# When does an ion moving along an atomic row follow a classical path?

An ion that travels almost parallel to a row of atoms is steered by many gentle deflections. This guide derives a dimensionless number $\kappa$ that decides whether its sideways motion can be described by a trajectory. The result is

$$\kappa\equiv\frac{a}{\bar\lambda_1}=2a\sqrt{\frac{M Z_1Z_2}{m_e a_0 d}},\qquad \kappa\gg1 .$$

Here $a$ is the screening length and $\bar\lambda_1$ is the reduced wavelength of the transverse motion at the critical angle $\psi_1$. The ion has mass $M$ and atomic number $Z_1$, the row atoms have atomic number $Z_2$ and spacing $d$, $m_e$ is the electron mass and $a_0$ the Bohr radius. The ion speed $v$ is absent.

At each **Predict** line, cover the text below it and write down your answer before reading on.

## 1. Premises and conventions

SI units are used, with the abbreviation

$$K=\frac{e^2}{4\pi\varepsilon_0},\qquad a_0=\frac{\hbar^2}{m_eK}.$$

A reduced wavelength is $\hbar$ divided by a momentum, without a factor $2\pi$. The premises are:

1. The ion is nonrelativistic, with kinetic energy $E=\tfrac12Mv^2$ far from the row. Energy loss is left out.
2. The row is straight, its atoms are fixed, and their spacing is $d$.
3. An ion and an atom at separation $R$ interact through the screened potential
$$V(R)=Z_1Z_2K\left[\frac1R-\frac1{\sqrt{R^2+C^2a^2}}\right],$$
where $C$ is a positive number.
4. The ion moves in the average of this interaction along the row.
5. Angles $\psi$ to the row are small, so $\sin\psi$ is replaced by $\psi$.

Fixed atoms take up no kinetic energy. The mass in the equation of motion is therefore the ion mass $M$.

## 2. The potential of the row

Let $z$ run along the row and let $r$ be the distance from it. The sum of the atomic potentials is periodic in $z$ with period $d$. Its average over one period is

$$U(r)=\frac1d\int_0^d\sum_n V\!\left(\sqrt{r^2+(z-nd)^2}\right)dz
=\frac1d\int_{-\infty}^{\infty}V\!\left(\sqrt{r^2+z^2}\right)dz .$$

The second form follows because the shifted intervals of length $d$ cover the whole line once.

**Predict.** Each of the two terms in $V$ gives a divergent integral. What happens to their difference?

Put $s^2=r^2+C^2a^2$ and integrate from $-L$ to $L$:

$$\int_{-L}^{L}\left[\frac1{\sqrt{r^2+z^2}}-\frac1{\sqrt{s^2+z^2}}\right]dz
=2\left[\operatorname{arsinh}\frac Lr-\operatorname{arsinh}\frac Ls\right].$$

For large $x$, $\operatorname{arsinh}x-\ln(2x)\to0$. The terms in $\ln L$ cancel, and the limit is $2\ln(s/r)$. Hence

$$U(r)=\frac{Z_1Z_2K}{d}\,\ln\!\left(1+\frac{C^2a^2}{r^2}\right).$$

The factor in front sets the energy scale, and $a$ sets the length scale. The potential tends to zero far from the row.

## 3. Separating the fast motion from the slow one

**Predict.** The potential $U$ does not depend on $z$. Which part of the wave equation can then contain the ion's speed along the row?

Write the stationary wave function as $\Psi=e^{ikz}\varphi(\mathbf r)$, where $\mathbf r$ lies in the transverse plane. The Schrödinger equation becomes

$$-\frac{\hbar^2}{2M}\nabla_\perp^2\varphi+U(r)\varphi=E_\perp\varphi,
\qquad E=\frac{\hbar^2k^2}{2M}+E_\perp .$$

The longitudinal momentum $\hbar k$ has dropped out of the transverse equation. What remains is motion in two dimensions with energy $E_\perp$.

If the ion arrives from far away at angle $\psi$, its transverse momentum is $Mv\psi$ by premise 5. Therefore

$$E_\perp=\frac{(Mv\psi)^2}{2M}=E\psi^2 .$$

## 4. The critical angle

The row potential grows without bound as $r\to0$, so it has no finite top from which to read off a critical angle. A convention is needed. Lindhard's characteristic angle $\psi_1$ is defined by

$$E\psi_1^2=\frac{2Z_1Z_2K}{d},\qquad
\psi_1=\sqrt{\frac{2Z_1Z_2K}{Ed}} .$$

**Predict.** An ion aimed straight at the row has angle $\psi_1$. Does its classical turning distance depend on its speed?

At the turning distance $r_1$ the transverse kinetic energy is zero, so $U(r_1)=E\psi_1^2$. Cancelling the common factor gives

$$\ln\!\left(1+\frac{C^2a^2}{r_1^2}\right)=2,\qquad
r_1=\frac{Ca}{\sqrt{\exp(2)-1}} .$$

The turning distance is a fixed multiple of $a$, whatever the speed. This gives $\psi_1$ its physical content: it marks a fixed depth of penetration into the screened region of the row.

The averaging in premise 4 also needs a condition. While the ion moves sideways through a distance $a$ at angle $\psi_1$, it advances by $a/\psi_1$ along the row. It passes

$$N_1=\frac{a}{\psi_1d}$$

atomic spacings. We require $N_1>1$, which means $\psi_1<a/d$. Inserting $\psi_1$ and squaring turns this into

$$E>E_{\min}=\frac{2Z_1Z_2Kd}{a^2} .$$

The energy thus enters the premises of the derivation. The next section shows that it leaves the result.

## 5. The transverse wavelength

The transverse momentum at the critical angle is $p_1=Mv\psi_1$.

**Predict.** The total momentum is proportional to $v$. How does $\psi_1$ depend on $v$, and what does that do to $p_1$?

Since $E=\tfrac12Mv^2$, the angle $\psi_1$ is proportional to $1/v$. The two dependences cancel:

$$p_1^2=M^2v^2\,\frac{2Z_1Z_2K}{\tfrac12Mv^2d}
=\frac{4MZ_1Z_2K}{d} .$$

One factor 2 comes from the definition of $\psi_1$ and the other from the kinetic energy. Taking the positive root,

$$p_1=2\sqrt{\frac{MZ_1Z_2K}{d}},\qquad
\bar\lambda_1=\frac{\hbar}{p_1}=\frac{\hbar}{2}\sqrt{\frac{d}{MZ_1Z_2K}} .$$

Now compare the length over which the row potential varies with this wavelength:

$$\kappa=\frac{a}{\bar\lambda_1}=2a\sqrt{\frac{MZ_1Z_2K}{\hbar^2d}} .$$

The definition of the Bohr radius gives $K/\hbar^2=1/(m_ea_0)$. Substitution yields

$$\boxed{\;\kappa=2a\sqrt{\frac{MZ_1Z_2}{m_ea_0d}}\;}$$

As a dimensional check, $M/m_e$ is a pure number and $\sqrt{a_0d}$ is a length, so $\kappa$ is a pure number.

## 6. The number that controls the wave equation

So far $\kappa$ is a ratio of two lengths. To see that it governs the whole transverse problem, measure distance in units of $a$ and energy in units of $E\psi_1^2$:

$$\boldsymbol\rho=\frac{\mathbf r}{a},\qquad
u(\rho)=\frac{U}{E\psi_1^2}=\frac12\ln\!\left(1+\frac{C^2}{\rho^2}\right),\qquad
\epsilon=\frac{E_\perp}{E\psi_1^2}=\left(\frac{\psi}{\psi_1}\right)^2 .$$

**Predict.** After this change of units, one coefficient is left in the transverse wave equation. What is it?

The energy unit can be written as $E\psi_1^2=p_1^2/(2M)$. Dividing the wave equation by it changes the coefficient of the Laplacian to

$$\frac{\hbar^2}{2Ma^2}\,\frac{2M}{p_1^2}=\frac{\hbar^2}{a^2p_1^2}=\frac1{\kappa^2} .$$

The equation is therefore

$$-\frac1{\kappa^2}\nabla_\rho^2\varphi+u(\rho)\varphi=\epsilon\varphi .$$

The quantity $1/\kappa$ occupies the place of $\hbar$. For a given $C$ and a given $\psi/\psi_1$, two ions with the same $\kappa$ obey the same scaled equation.

## 7. Why a trajectory requires large $\kappa$

A trajectory assigns the ion a position and a momentum. In wave mechanics this calls for a packet that is narrow in both. Along one transverse direction $x$, demand

$$\Delta x\le\eta a,\qquad \Delta p_x\le\eta p_1,\qquad \eta\ll1 .$$

The number $\eta$ is the tolerated fractional width.

**Predict.** Multiply the two demands and use the uncertainty relation. What is the smallest allowed $\kappa$?

Heisenberg's relation $\Delta x\,\Delta p_x\ge\hbar/2$ gives

$$\frac\hbar2\le\eta^2ap_1,\qquad\text{so}\qquad
\kappa=\frac{ap_1}{\hbar}\ge\frac1{2\eta^2} .$$

A small tolerance thus demands a large $\kappa$. This is a necessary condition for a trajectory that resolves the scales $a$ and $p_1$.

The bound can be reached. The Gaussian factor $\exp[-x^2/(4\sigma^2)]$ has $\Delta x=\sigma$ and $\Delta p_x=\hbar/(2\sigma)$. Setting $\sigma/a$ equal to $\Delta p_x/p_1$ balances the two fractional widths:

$$\frac{\sigma}{a}=\frac{\hbar}{2\sigma p_1}
\quad\Longrightarrow\quad
\eta_{\min}=\frac{\sigma}{a}=\frac1{\sqrt{2\kappa}} .$$

**Predict.** Let this packet move freely through a transverse distance $a$ at momentum $p_1$. Does it spread beyond the scale $a$?

The crossing time is $\tau=Ma/p_1$. In free motion the position operator becomes $x+p_x\tau/M$. For the real Gaussian factor, the symmetrised correlation between position and momentum deviations is zero, so the variances add:

$$(\Delta x)^2_\tau=\sigma^2+\left(\frac{\Delta p_x\,\tau}{M}\right)^2
=\frac{a^2}{2\kappa}+\frac{a^2}{2\kappa}=\frac{a^2}{\kappa} .$$

After the crossing the width is $a/\sqrt\kappa$. It is small compared with $a$ when $\kappa$ is large.

## 8. How large $\kappa$ gives the classical equation

The packet argument shows what a trajectory needs. The wave equation shows what happens in the row potential itself. Write

$$\varphi=A\,e^{i\kappa S},$$

with real functions $A(\boldsymbol\rho)$ and $S(\boldsymbol\rho)$, in a region where $A\ne0$. The physical action is $\hbar\kappa S=ap_1S$, so the local momentum is $p_1\nabla_\rho S$.

**Predict.** Two derivatives act on the exponential. Which term receives a factor $\kappa^2$ that cancels the $1/\kappa^2$ in the equation?

Differentiation gives

$$\nabla^2\varphi=\left[\nabla^2A-\kappa^2A|\nabla S|^2
+i\kappa\left(2\nabla A\cdot\nabla S+A\nabla^2S\right)\right]e^{i\kappa S} .$$

Insert this in the scaled equation and separate real and imaginary parts:

$$|\nabla S|^2+u=\epsilon+\frac1{\kappa^2}\frac{\nabla^2A}{A},
\qquad
\nabla\cdot\left(A^2\nabla S\right)=0 .$$

The second equation conserves the particle flow. Without its last term, the first is the Hamilton–Jacobi equation of classical mechanics for transverse energy $\epsilon$ in the potential $u$. For a smooth amplitude that does not itself vary with $\kappa$, the last term vanishes as $\kappa\to\infty$.

To put a size on that term, take a wave that converges on the row without angular momentum. The classical equation gives $|S'|=q$ with

$$q(\rho)=\sqrt{\epsilon-u(\rho)} .$$

Flow conservation in the plane requires $\rho A^2q$ to be constant, so $A\propto(\rho q)^{-1/2}$. With the radial Laplacian $A''+A'/\rho$, differentiation yields

$$\frac{\nabla^2A}{A}=\frac1{4\rho^2}+\frac34\left(\frac{q'}{q}\right)^2-\frac{q''}{2q} .$$

Dividing by the scaled transverse kinetic energy $q^2$ gives the relative size of the quantum term, evaluated on the classical solution:

$$\delta(\rho)=\frac1{\kappa^2q^2}\left|\frac1{4\rho^2}+\frac34\left(\frac{q'}{q}\right)^2-\frac{q''}{2q}\right| .$$

At a fixed distance outside the turning point, $\delta$ falls as $1/\kappa^2$. At the turning point $q=0$ and this expression diverges, so the estimate is used at distances where $q$ stays away from zero.

The criterion is now complete. Large $\kappa$ is necessary for a packet that is narrow on the scales $a$ and $p_1$, and it suppresses the quantum term in the transverse equation of motion. Neither statement contains the ion speed.

## 9. Numerical illustration: arsenic along a germanium ⟨110⟩ row

Consider arsenic ions, $Z_1=$ 33 and $M=$ 74.92 amu, moving along a model ⟨110⟩ row of germanium atoms, $Z_2=$ 32. The cubic cell edge of the model crystal is assumed to be $b=$ 0.57 nm.

The spacing follows from the geometry of the diamond structure. Each of its two face-centred sublattices repeats after the vector $\tfrac b2(1,1,0)$, whose length is $b/\sqrt2$. The sublattices are displaced by $\tfrac b4(1,1,1)$, so their atoms lie at different heights along the third cubic axis and do not share a [110] row. Hence

$$d=\frac b{\sqrt2},$$

which is 0.403 nm. For the screening length, assume the Thomas–Fermi form

$$a=\frac12\left(\frac{3\pi}4\right)^{2/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}} .$$

It gives $a=$ 10.4 pm. The potential parameter is assumed to be $C^2=$ 3, which places the head-on turning distance at $r_1=$ 0.685 $a$.

The averaging condition gives $E_{\min}=$ 1.14 × 10⁷ eV. Choose two energies above it, the second four times the first. At the higher energy $v^2/c^2$ is 0.00229, which is below one hundredth, in line with the nonrelativistic premise.

**Predict.** When the energy is multiplied by four, what happens to $\psi_1$, to the total momentum and to $\bar\lambda_1$?

The angle is halved, the total momentum is doubled, and the transverse wavelength stays the same. The table evaluates each column from its own energy, through $\bar\lambda_1=\hbar/(\sqrt{2ME}\,\psi_1)$.

| Quantity | Lower energy | Higher energy |
|---|---:|---:|
| $E$ (eV) | 2 × 10⁷ | 8 × 10⁷ |
| $\psi_1$ (mrad) | 19.4 | 9.71 |
| $N_1=a/(\psi_1d)$ | 1.33 | 2.65 |
| $\bar\lambda_1$ (pm) | 0.00608 | 0.00608 |
| $a/\bar\lambda_1$ | 1710 | 1710 |

The speed-free formula gives the same ratio:

$$\kappa=2a\sqrt{\frac{MZ_1Z_2}{m_ea_0d}},$$

with the value 1710. A packet with a chosen tolerance $\eta=$ 0.1 needs $\kappa\ge$ 50, and the model row exceeds this bound. Its balanced packet has fractional widths $\eta_{\min}=$ 0.0171 in both position and momentum.

For the converging wave at $\psi=\psi_1$ and $r=a$, the relative quantum term is $\delta=$ 3.39 × 10⁻⁶. In this model, arsenic motion along the row meets the classical criterion at both energies, with one and the same $\kappa$.

The step from the wave equation to the Hamilton–Jacobi equation neglects the quantum term, whose relative size $\delta$ is plotted against $\rho=r/a$ for the converging wave at $\psi=\psi_1$ and $C^2=$ 3, with the arsenic value of $\kappa$ and two smaller ones. At a fixed distance a larger $\kappa$ lowers the whole curve as $1/\kappa^2$. Every curve climbs steeply towards the turning point at $\rho=$ 0.685, just left of the plotted range, and for $\kappa=$ 10 the quantum term exceeds the transverse kinetic energy there.

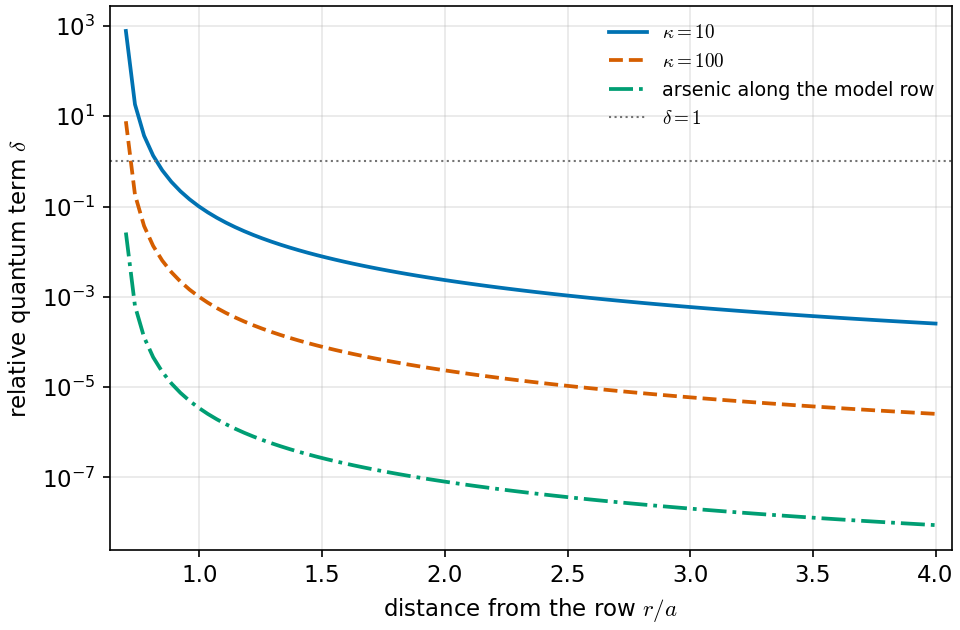

